# Warmer, stickier, stiffer, heavier: how a damped adatom responds

## The model

**Student:** Take the frustrated translation of Na on Cu(001) at 200 K, the vibration of the atom parallel to the surface. How does it respond if I change the temperature, friction, stiffness or mass?

**Lecturer:** Model it by one coordinate $q$ with $H=p^2/2M+V(q)$ and vibration frequency $\omega_0$, coupled linearly to an Ohmic bath of oscillators. The friction force is $-\eta\dot q$, so $\gamma=\eta/M$ is the damping rate of the momentum, and $V$ includes the static shift caused by the bath. Our premises are a bath cutoff $\Omega\gg\omega_0,\gamma$ and a temperature with $k_BT\gg\hbar\omega_0,\hbar\gamma$. In the noise kernel of the influence functional we replace the factor $f(\omega)=(\hbar\omega/2k_BT)\coth(\hbar\omega/2k_BT)$ by 1. The noise is then white, with force correlation $2\eta k_BT\,\delta(t-t')$, and the density operator obeys the Caldeira–Leggett equation

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]-\frac{i\gamma}{2\hbar}[q,\{p,\rho\}]-\frac{M\gamma k_BT}{\hbar^2}[q,[q,\rho]].\tag{1}$$

**Student:** I can't read any signs off those commutators.

**Lecturer:** Write $\rho(X,r)=\langle X+r/2|\rho|X-r/2\rangle$. Then

$$\partial_t\rho=\frac{i\hbar}{M}\partial_X\partial_r\rho-\frac{i}{\hbar}\left[V\!\left(X+\tfrac r2\right)-V\!\left(X-\tfrac r2\right)\right]\rho-\gamma r\,\partial_r\rho-\frac{\eta k_BT}{\hbar^2}r^2\rho.\tag{2}$$

The Wigner transform $W(X,p)=(2\pi\hbar)^{-1}\int dr\,e^{-ipr/\hbar}\rho$ turns $r$ into $i\hbar\partial_p$ and $\partial_r$ into $ip/\hbar$. Expanding the potential difference in $r$ gives

$$\partial_tW=-\frac pM\partial_XW+V'\partial_pW+\gamma\,\partial_p(pW)+\eta k_BT\,\partial_p^2W-\frac{\hbar^2}{24}V'''\partial_p^3W+\dots\tag{3}$$

The first four terms form the Klein–Kramers equation. The rest are Moyal corrections, containing the third and higher odd derivatives of $V$. We take $V=\kappa q^2/2$ with $\kappa=M\omega_0^2$, so they vanish.

**Student:** And the numbers?

**Lecturer:** The mass is 22.99 amu. I assume $\hbar\omega_0$ = 6 meV and $\gamma$ = 0.5 ps$^{-1}$, so the results belong to this model; its stiffness is 3.17 N/m. For the cutoff I set $\hbar\Omega=k_B\Theta_D$, with copper's Debye temperature of 343 K (compiled value, Wikipedia). Then $\hbar\omega_0/k_BT$ = 0.348, $\hbar\gamma/k_BT$ = 0.019 and $\omega_0/\Omega$ = 0.20. The factor we replaced by 1 is $f(\omega_0)$ = 1.010.

We follow four quantities:

- the stationary root-mean-square displacement $\sigma$;
- the stationary coherence length $\ell$, the Gaussian width of $\rho$ in $r$;
- the time $\tau$ in which the amplitude of a mean oscillation falls by a factor $e$;
- the initial rate $\Gamma=-d\,\mathrm{Tr}\rho^2/dt$ at which Eq. (1) destroys the purity of the well's ground state.

Of $T$, $\eta$, $\kappa$ and $M$, we change one and hold the other three fixed.

## Signs by reasoning

**Student:** Double the friction first. The noise term doubles, so the atom is kicked harder and $\sigma$ grows.

**Lecturer:** The damping term doubles too. For $W\propto\exp[-(p^2/2M+\kappa X^2/2)/k_BT]$, the damping and noise terms of Eq. (3) cancel each other at any $\eta$, and the first two terms cancel separately. So $\sigma$ and $\ell$ stay put. Both bath terms act twice as fast, so expect $\tau$ to halve and $\Gamma$ to double.

**Student:** Then heating should shorten $\tau$ as well, since it strengthens the noise.

**Lecturer:** The noise spreads $W$ in momentum without shifting its mean, so $\tau$ is unchanged. Heating widens the stationary distribution in both variables. Thus $\sigma$ grows, while $\ell$, the Fourier reciprocal of the momentum spread, shrinks. The last term of Eq. (2) erases coherence between points a distance $r$ apart at the rate $\eta k_BTr^2/\hbar^2$, so $\Gamma$ should rise.

**Student:** A stiffer well makes the atom oscillate faster. Surely it then decoheres faster?

**Lecturer:** That erasure rate depends on separation and contains no frequency. The ground state has the variance $\Delta q^2=\hbar/(2\sqrt{\kappa M})$, so stiffening brings its parts closer together and $\Gamma$ should fall. The thermal width $\sigma$ falls too. The momentum distribution and $\gamma$ do not contain $\kappa$, so $\ell$ and $\tau$ remain.

**Student:** Mass, at least, is plain. Equation (1) has $M$ in front of the double commutator, so a heavier atom decoheres faster.

**Lecturer:** It has $M\gamma=\eta$, which we hold fixed. The heavier atom has a narrower ground state, so I predict a smaller $\Gamma$. Its momentum spread is larger, which shortens $\ell$, and the same friction acts on more inertia, which lengthens $\tau$. The Boltzmann distribution of position contains no mass, so $\sigma$ stays.

## Sizes by calculation

**Student:** Your arguments for $\Gamma$ under heating, stiffening and added mass left out the damping term. It could reverse a sign.

**Lecturer:** Then we calculate. Transforming the stationary $W$ back gives $\rho\propto\exp(-X^2/2\sigma^2-r^2/2\ell^2)$. The first moments of Eq. (3) obey $\langle\ddot q\rangle+\gamma\langle\dot q\rangle+\omega_0^2\langle q\rangle=0$, whose solutions have the envelope $e^{-\gamma t/2}$ for $\gamma<2\omega_0$. Hence

$$\sigma=\sqrt{\frac{k_BT}{\kappa}},\qquad \ell=\frac{\hbar}{\sqrt{Mk_BT}},\qquad \tau=\frac{2M}{\eta}.\tag{4}$$

For the purity, insert Eq. (1) into $d\,\mathrm{Tr}\rho^2/dt=2\,\mathrm{Tr}(\rho\dot\rho)$. The Hamiltonian term drops out by cyclicity of the trace. The damping term gives $-(i\gamma/\hbar)\mathrm{Tr}(\rho^2[q,p])=\gamma\,\mathrm{Tr}\rho^2$. For a pure state $\mathrm{Tr}\rho^2=1$ and $\mathrm{Tr}(\rho[q,[q,\rho]])=2\Delta q^2$. With the ground-state variance,

$$\Gamma=\frac{4\eta k_BT}{\hbar^2}\Delta q^2-\gamma=\gamma(a-1),\qquad a=\frac{2k_BT}{\hbar\omega_0}.\tag{5}$$

So $\Gamma$ is proportional to $\eta$, and since $a\propto T\sqrt{M/\kappa}$,

$$\frac{\partial\ln\Gamma}{\partial\ln T}=\frac{a}{a-1},\qquad \frac{\partial\ln\Gamma}{\partial\ln\kappa}=-\frac{a}{2(a-1)},\qquad \frac{\partial\ln\Gamma}{\partial\ln M}=-\frac{a-2}{2(a-1)}.\tag{6}$$

All three predicted signs hold for $a>2$, that is, for $k_BT>\hbar\omega_0$. Here $a$ = 5.74, and the three slopes are 1.21, −0.605 and −0.395.

The starting values are $\sigma$ = 29.5 pm, $\ell$ = 10.3 pm, $\tau$ = 4 ps and $\Gamma$ = 2.37 ps$^{-1}$. Equations (4) and (5) multiply them by these factors:

| Change | $\sigma$ | $\ell$ | $\tau$ | $\Gamma$ |
|---|---|---|---|---|
| $\eta$ doubled | 1 | 1 | 0.50 | 2.00 |
| $T$ raised to 300 K | 1.22 | 0.82 | 1 | 1.61 |
| $\kappa$ multiplied by 3/2 | 0.82 | 1 | 1 | 0.78 |
| $M$ raised to 39.10 amu, $\eta$ fixed | 1 | 0.77 | 1.70 | 0.80 |
| $M$ raised to 39.10 amu, $\gamma$ fixed | 1 | 0.77 | 1 | 1.37 |

Every row has $a>2$ and $\gamma<2\omega_0$. The stiffened well has the largest $f(\omega_0)$, namely 1.015.

**Student:** The last row says I was right about the mass.

**Lecturer:** For a different change. Holding $\gamma$ fixed raises $\eta$ along with $M$, here by the factor 1.70. That adds 1 to the mass slope in Eq. (6), making it $a/[2(a-1)]$ = 0.605. The sign of the mass effect depends on which measure of friction is held fixed.

The rate $\Gamma$ of Eq. (5) is plotted against the mass at $T$ = 200 K and $\kappa$ = 3.17 N/m, once with $\eta$ and once with $\gamma$ held at its starting value. The curves cross at the sodium mass of 22.99 amu, where $\Gamma$ = 2.37 ps$^{-1}$. Over the whole range shown, added mass lowers $\Gamma$ at fixed $\eta$ and raises it at fixed $\gamma$.

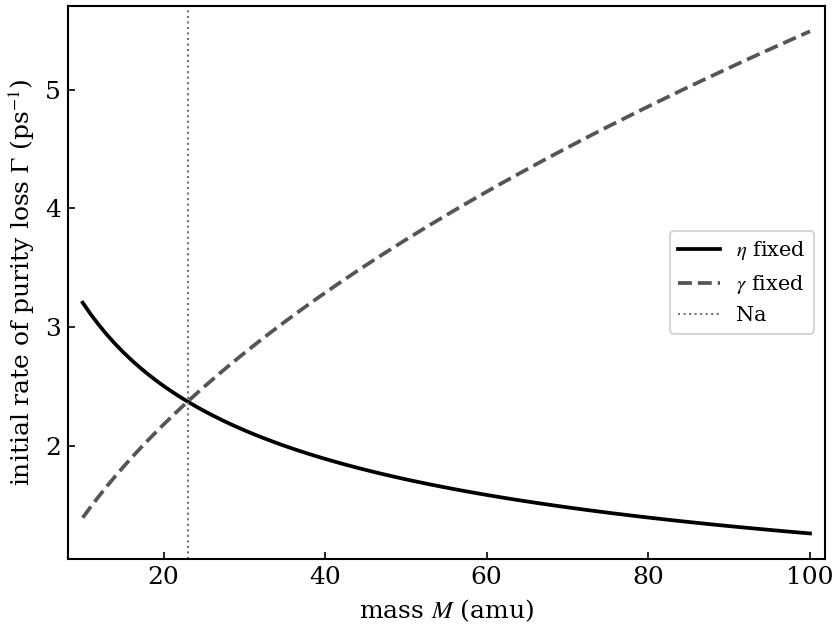

**Student:** One more change, then. I cool until $a=1$, and Eq. (5) says the ground state stops losing purity.

**Lecturer:** That happens at $T=\hbar\omega_0/2k_B$ = 34.8 K. Below it, Eq. (5) would push $\mathrm{Tr}\rho^2$ above 1, which no density operator allows. The stationary solution fails at the same point, because its purity is $\int dX\,dr\,|\rho|^2=\ell/2\sigma=1/a$. At $a=1$ the factor we replaced by 1 is $f(\omega_0)=\coth 1$ = 1.31, and $\hbar\omega_0$ is twice $k_BT$. Your zero of $\Gamma$ lies outside the premise $k_BT\gg\hbar\omega_0$ on which Eq. (1) rests.